\section*{How far does a flattened wafer shrink or grow?}

A sapphire wafer of diameter 150 mm carries a uniform GaN film and has a bow of 80 $\mu$m when free. Its film face is convex. A chuck now holds it flat without friction. How far has a point at the rim moved radially, compared with the same wafer before it was stressed?

\subsection*{Conventions and premises}

Let $h$ be the substrate thickness, $R$ the wafer radius and $r$ the distance from the centre in the unstressed wafer. The coordinate $z$ runs from the mid-plane, with the film at $z=+h/2$. The signed curvature $\kappa$ of the free wafer is positive when the film face is concave, and $k=|\kappa|$. The radial displacement $u$ is measured from the unstressed substrate, with the centre fixed; outward is positive.

The substrate is linearly elastic, isotropic in its plane and in plane stress, with biaxial modulus $M$. The film is much thinner than the substrate. The bow is due to the film alone, and small-deflection plate theory applies, so that $\kappa$ is uniform. The holding forces act normal to the wafer and have no in-plane component.

\subsection*{A wrong attempt}

\textbf{This attempt is wrong. One of its three lines contains the fault.}

Bending strains the film face by
\begin{equation}
\varepsilon_{\mathrm{bend}}(h/2)=-\frac{\kappa h}{2}. \label{w1}
\end{equation}
Flattening removes this strain, so the strain of the face changes by
\begin{equation}
\Delta\varepsilon = 0-\left(-\frac{\kappa h}{2}\right)=+\frac{\kappa h}{2}. \label{w2}
\end{equation}
The radial displacement in the flat state is therefore
\begin{equation}
u_{\mathrm{wrong}}(r)=r\,\Delta\varepsilon=+\frac{\kappa h r}{2}. \label{w3}
\end{equation}
For the convex film face $\kappa=-k$, and the rim appears to move inward by $hkR/2$.

\subsection*{The symptom}

\textbf{Pause and predict.} Apply the same three lines to the back face, $z=-h/2$. What displacement do they give?

The bending strain there is $+\kappa h/2$, and flattening changes it by $-\kappa h/2$. The attempt then gives $u=-\kappa h r/2$, the opposite of its result for the film face. The two faces would differ in radial displacement by $\kappa h r$. A strain that differs between the faces belongs to a curved plate, yet this one is flat. The answer contradicts its own premise.

\subsection*{The faulty line}

Lines (\ref{w1}) and (\ref{w2}) are correct. The fault is in line (\ref{w3}). The quantity $\Delta\varepsilon$ is the change from the \emph{free, bowed} state to the flat state, whereas $u$ is measured from the \emph{unstressed} state. Line (\ref{w3}) leaves out the strain that the face already had in the free state, and that strain includes a membrane part as well as the bending part.

\subsection*{The mended derivation}

\textbf{Step 1: strain through the thickness.} With mid-plane strain $\varepsilon_0$, equal in all in-plane directions, the free substrate has
\begin{equation}
\varepsilon(z)=\varepsilon_0-\kappa z, \qquad \sigma(z)=M\,(\varepsilon_0-\kappa z). \label{strain}
\end{equation}

\textbf{Step 2: force balance.} Let $N$ be the film force per unit length, positive for a tensile film. The total in-plane force vanishes:
\begin{equation}
\int_{-h/2}^{h/2} M(\varepsilon_0-\kappa z)\,dz+N=0
\quad\Rightarrow\quad
\varepsilon_0=-\frac{N}{Mh}. \label{force}
\end{equation}
The term in $\kappa$ integrates to zero.

\textbf{Step 3: moment balance.} The free wafer carries no external moment. About the mid-plane,
\begin{equation}
\int_{-h/2}^{h/2} M(\varepsilon_0-\kappa z)\,z\,dz+\frac{Nh}{2}=0
\quad\Rightarrow\quad
\kappa=\frac{6N}{Mh^2}. \label{moment}
\end{equation}

\textbf{Pause and predict.} The chuck now forces the curvature to zero. Which of the two balances must change, and what happens to $\varepsilon_0$?

\textbf{Step 4: flatten.} The chuck supplies a moment, so the moment balance changes. It supplies no in-plane force, so the force balance keeps its form.

The film force could change, because flattening strains the film by $\kappa h/2$. For a film of thickness $t_f$ and biaxial modulus $M_f$, the relative change is
\begin{equation}
\frac{M_f t_f\,\kappa h/2}{N}=\frac{3M_f t_f}{Mh}, \label{film}
\end{equation}
which tends to zero with $t_f/h$. In this thin-film limit $N$ is the same in both states. The strain of the flat substrate is then uniform through the thickness and equals
\begin{equation}
\varepsilon_{\mathrm{flat}}=-\frac{N}{Mh}=-\frac{\kappa h}{6}, \label{flat}
\end{equation}
where the last step eliminates $N$ with (\ref{moment}). The modulus cancels.

\textbf{Step 5: displacement.} Equal radial and hoop strains mean $du/dr=u/r=\varepsilon_{\mathrm{flat}}$, hence
\begin{equation}
u(r)=-\frac{\kappa h r}{6}, \qquad |u(r)|=\frac{h k r}{6}. \label{law}
\end{equation}
This is the one-sixth law. A tensile film has $\kappa>0$ and moves points inward; a compressive film has $\kappa<0$ and moves them outward.

\subsection*{Repairing the original bookkeeping}

\textbf{Pause and predict.} What must be added to $\Delta\varepsilon=\kappa h/2$ to recover the law?

The missing term is the strain of the film face in the free state, membrane part plus bending part:
\begin{equation}
-\frac{\kappa h}{6}-\frac{\kappa h}{2}=-\frac{2\kappa h}{3}. \label{freeface}
\end{equation}
Adding the change on flattening gives
\begin{equation}
-\frac{2\kappa h}{3}+\frac{\kappa h}{2}=-\frac{\kappa h}{6}. \label{front}
\end{equation}
The back face starts from $-\kappa h/6+\kappa h/2=+\kappa h/3$ and changes by $-\kappa h/2$. It also ends at $-\kappa h/6$. The two faces now agree, and the symptom is gone.

Force balance exposes the wrong answer too. A uniform substrate strain $+\kappa h/2$ would carry a force $M\kappa h^2/2=3N$ per unit length. Together with the film this makes $4N$, where the sum has to be zero.

\subsection*{The size of the error}

For uniform curvature and small slopes, the free wafer has the profile $kr^2/2$ relative to its centre. With the bow $b$ defined as the height difference between centre and rim,
\begin{equation}
k=\frac{2b}{R^2}, \qquad |u(R)|=\frac{hkR}{6}=\frac{hb}{3R}. \label{bow}
\end{equation}
Take an assumed substrate thickness of 1 mm. The bow is then less than a tenth of the thickness. The curvature is $k=$ 0.0284 m$^{-1}$, a radius of curvature of 35.2 m.

\textbf{Pause and predict.} The film face is convex. Does the rim move inward or outward?

Convex means $\kappa=-k$, so the film is compressive and the flat substrate is stretched. The results at the rim of this model wafer are:
\begin{itemize}
\item correct: 356 nm outward;
\item wrong attempt: 1070 nm inward;
\item error, wrong minus correct: 1420 nm inward.
\end{itemize}
The wrong magnitude is three times too large and its direction is reversed. The error is therefore four times the correct magnitude.

The in-plane strain of the substrate is plotted against the height $z$ above the mid-plane, for the wafer of diameter 150 mm and thickness 1 mm with a bow of 80 $\mu$m. The sloping line of the free wafer crosses the correct flat-state line at $z=0$, so flattening removes the slope and leaves the mid-plane strain as it was. The wrong attempt puts the flat substrate in compression, although it is stretched.

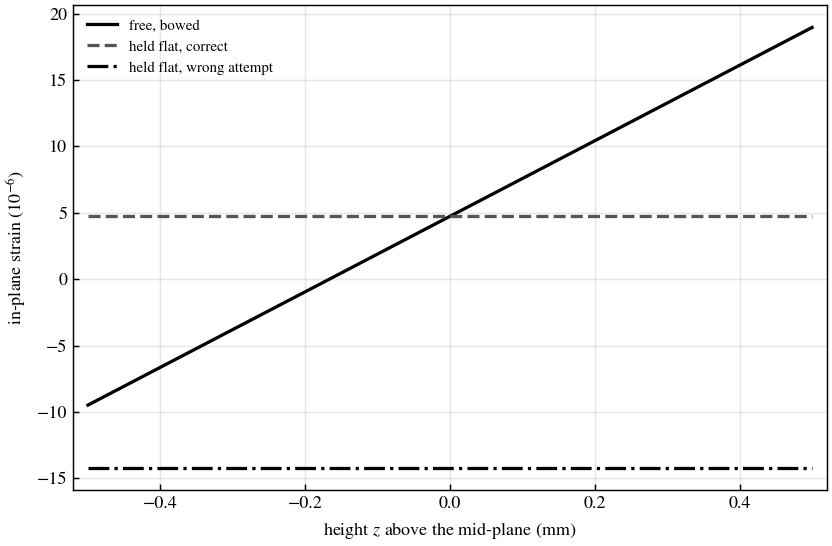

\subsection*{Check yourself}

Two marks on this wafer are 100 mm apart before it is stressed. Neither lies at the centre. By how much does their separation change when the coated wafer is held flat?

\textbf{Answer.} The strain (\ref{flat}) is the same at every point and in every in-plane direction, so the position of the pair does not matter. The separation grows by
\begin{equation}
\Delta L=\frac{hkL}{6}, \label{marks}
\end{equation}
which is 474 nm.